Three model n-type semiconductors differ in donor density $N_D$ and donor binding energy $E_D$, but share one unlisted number: $K$, the ratio of acceptors to donors. It can be recovered from their conduction-electron density $n$, calculated for thermal equilibrium.

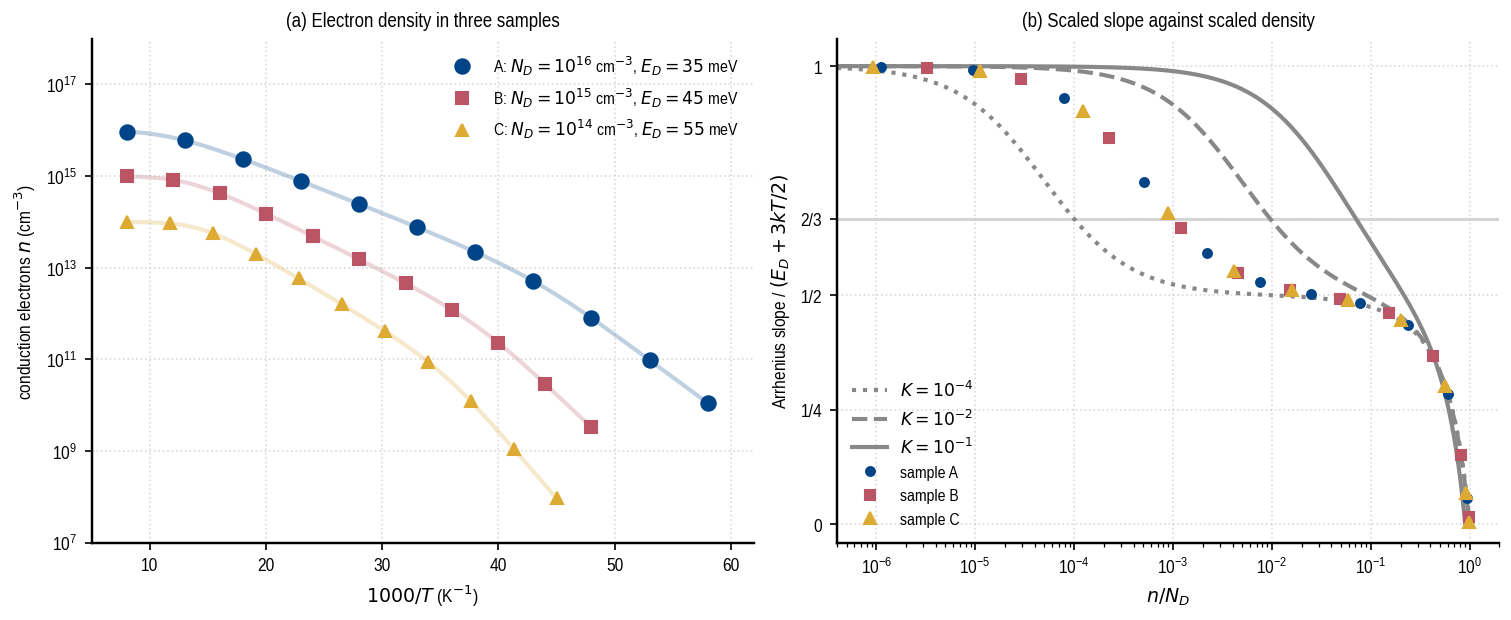

Panel (a) plots $n$ logarithmically against $1000/T$. Three curves, blue A above red B above yellow C, start nearly flat on the warm left, descend, then steepen towards the cold right.

Panel (b) plots the Arrhenius slope, $-d\ln n/d(1/kT)$, divided by $E_D+3kT/2$, against $n/N_D$ on a logarithmic axis. Three grey reference curves fall from 1 to 0. The dotted one ($K=10^{-4}$) has a long shelf near 1/2, the dashed one ($10^{-2}$) a short shoulder, the solid one ($10^{-1}$) neither. All the coloured points follow a single path, crossing the horizontal line at 2/3 about midway between dotted and dashed.

For small $K$, the scaled slope is 2/3 where $n$ equals the acceptor density, so $n/N_D=K$. The points' crossing, read down to the axis, therefore gives the hidden $K$. The solid curve shows the rule loosening: it crosses near 0.07, not 0.1. Beyond $n/N_D\approx0.4$ the curves bunch together, so warm data barely constrain $K$; the cold bend reveals it.